Inferring diffusivity and leading-edge position from a deposition profile

Hydrogen carrying trimethylaluminium flows along a flat plate at 1000 K. The free stream has temperature T₀ = 300 K, pressure 100 kPa, speed U = 2 m/s and precursor mass fraction w₀ = 0.0036. Its viscosity is assumed to be μ₀ = 9 × 10⁻⁶ Pa s. With a molecular mass of 2.016 amu, the ideal-gas law gives ρ₀ = 0.0808 kg/m³, hence ν₀ = μ₀/ρ₀ = 1.11 × 10⁻⁴ m²/s.

The following precursor mass fluxes J into the plate were made for this exercise and rounded to three figures. The position s is read on a scale whose zero is displaced from the leading edge by an unknown amount.

s (mm)    J (mg m⁻² s⁻¹)
40    4.39
70    3
100    2.47
130    2.11
160    1.90

Each flux has an independent relative standard error ε = 1 %, rounding included. The mass fraction w₀ has a relative standard error of 2 %. The other inputs are taken as error-free. Find the free-stream diffusivity D₀ and the scale reading s₀ of the leading edge.

The flux law

The premises are a steady laminar boundary layer without pressure gradient or buoyancy, a dilute precursor, no gas-phase reaction, no thermal diffusion and no net flow through the wall. The plate absorbs perfectly, so w = 0 there. Across the layer, ρμ and ρ²D are constant. With x = s − s₀ measured from the leading edge,

ρ(u ∂u/∂x + v ∂u/∂y) = ∂(μ ∂u/∂y)/∂y,
ρ(u ∂w/∂x + v ∂w/∂y) = ∂(ρD ∂w/∂y)/∂y.

Introduce the Dorodnitsyn coordinate Y = ∫₀ʸ (ρ/ρ₀) dy′ and a stream function with ρu = ρ₀ ∂ψ/∂y, ρv = −ρ₀ ∂ψ/∂x. Then u = ∂ψ/∂Y, and the diffusion terms become ρν₀ ∂²u/∂Y² and ρD₀ ∂²w/∂Y². The density cancels from both equations. Setting

η = Y √(U/(ν₀x)), ψ = √(ν₀Ux) f(η), w = w₀ g(η), Sc = ν₀/D₀

gives

f‴ + ½ f f″ = 0, g″ + ½ Sc f g′ = 0,

with f(0) = f′(0) = g(0) = 0 and f′(∞) = g(∞) = 1.

Let a = f″(0). The scaling f(η) = a^(1/3) F(a^(1/3) η) leaves the equation for F unchanged and makes F″(0) = 1, so a = F′(∞)^(−3/2). Numerical solution gives a = 0.332.

Since f″/a = exp(−½∫₀^η f dη′), the species equation integrates to

g′(0) = 1 / ∫₀^∞ (f″/a)^Sc dη.   (1)

At Sc = 1 this equals a. For Sc → ∞ the integral is controlled by f ≈ aη²/2, and g′(0) → (a Sc/12)^(1/3)/Γ(4/3) = 0.339 Sc^(1/3). The approximation g′(0) ≈ a Sc^(1/3) therefore has the right power at large Sc and the right value at Sc = 1. The wall flux is ρD ∂w/∂y = ρ₀D₀ ∂w/∂Y at Y = 0, after use of constant ρ²D, so

J = a ρ₀D₀w₀ Sc^(1/3) √(U/(ν₀x)).   (2)

The wall temperature does not appear. Wall properties would give the same flux, because ρD/√ν = ρ²D/√(ρμ) is constant across the layer.

Inversion

Squaring and inverting (2) gives a straight line in s:

1/J² = m(s − s₀) = ms + b, m = Sc^(4/3)/(a²ρ₀²w₀²ν₀U).   (3)

A relative error ε in J is an error 2ε in 1/J², to first order. The weighted fit thus minimises Σ[1 − qᵢ(msᵢ + b)]² with qᵢ = Jᵢ². Define S₀ = Σq², S₁ = Σq²s, S₂ = Σq²s², T₀ = Σq, T₁ = Σqs and Δ = S₀S₂ − S₁². Setting both derivatives to zero yields

m = (S₀T₁ − S₁T₀)/Δ, b = (S₂T₀ − S₁T₁)/Δ, s₀ = −b/m.

The data give s₀ = 12.5 mm. From (3),

Sc = (a²ρ₀²w₀²ν₀Um)^(3/4) = 2.80,
D₀ = ν₀/Sc = 3.98 × 10⁻⁵ m²/s.

The sum of squared residuals divided by 4ε² is 1.7, with three degrees of freedom.

Where on the scale does the leading edge lie? The plot shows 1/J² from the five fluxes against the reading s, together with the weighted straight-line fit. Extended below the first reading at 40 mm, the line reaches zero at s₀ = 12.5 mm.

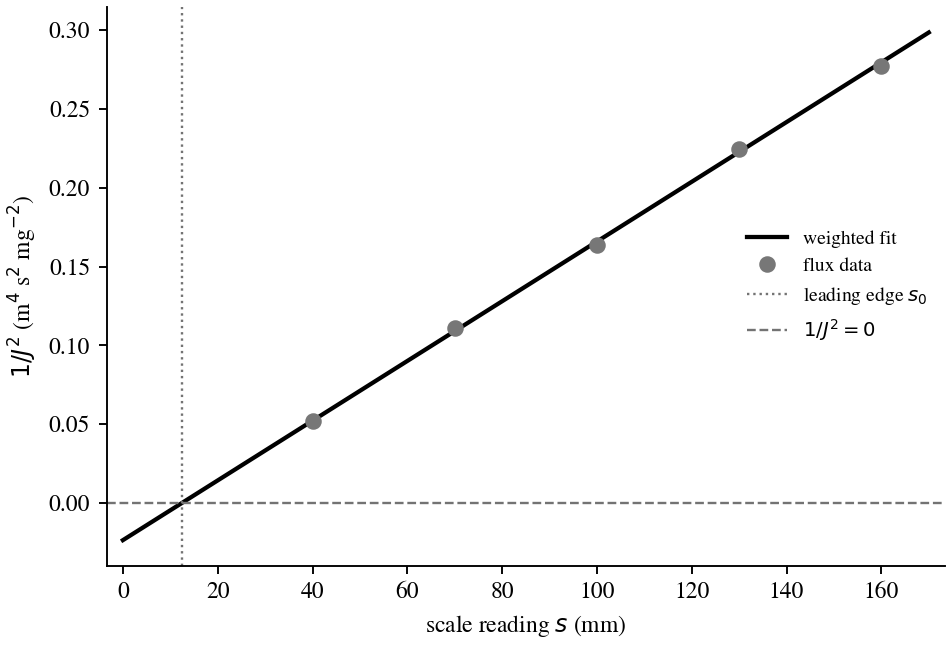

Since ρ²D is constant and ρ ∝ 1/T, the model diffusivity at the plate is D₀(1000/300)² = 4.42 × 10⁻⁴ m²/s.

How the errors carry through

Let Jᵢ change by the fraction δᵢ. Linearising the normal equations about data that satisfy (3) gives

Σ qᵢ(sᵢ, 1)[2δᵢ + qᵢ(sᵢ dm + db)] = 0.

For independent δᵢ of standard deviation ε, the covariance matrix of (m, b) is 4ε² times the inverse of the matrix with rows (S₂, S₁) and (S₁, S₀). Hence

σₘ² = 4ε²S₀/Δ.

With ds₀ = −(db + s₀ dm)/m,

σ(s₀)² = 4ε²(S₂ − 2s₀S₁ + s₀²S₀)/(m²Δ).

The expression for D₀ gives dD₀/D₀ = −¾ dm/m − (3/2) dw₀/w₀, and therefore

[σ(D₀)/D₀]² = (9/16)(σₘ/m)² + (9/4)[σ(w₀)/w₀]².

The flux scatter contributes 1.2 % and the mass fraction 3.0 %, together 3.2 %. An error in w₀ leaves s₀ unchanged, since s₀ = −b/m is fitted from the fluxes and positions without w₀.

The power law in (2) adds a bias. At the inferred Sc, integral (1) exceeds a Sc^(1/3) by the factor r = 1.01. As J ∝ rD₀^(2/3), holding r fixed lowers D₀ by the factor r^(−3/2), a shift of 1.8 %, which is smaller than the standard error.

Result: D₀ = (3.98 ± 0.13) × 10⁻⁵ m²/s and s₀ = (12.5 ± 0.8) mm, with standard errors from the stated data errors. Both values belong to the model with the assumed viscosity.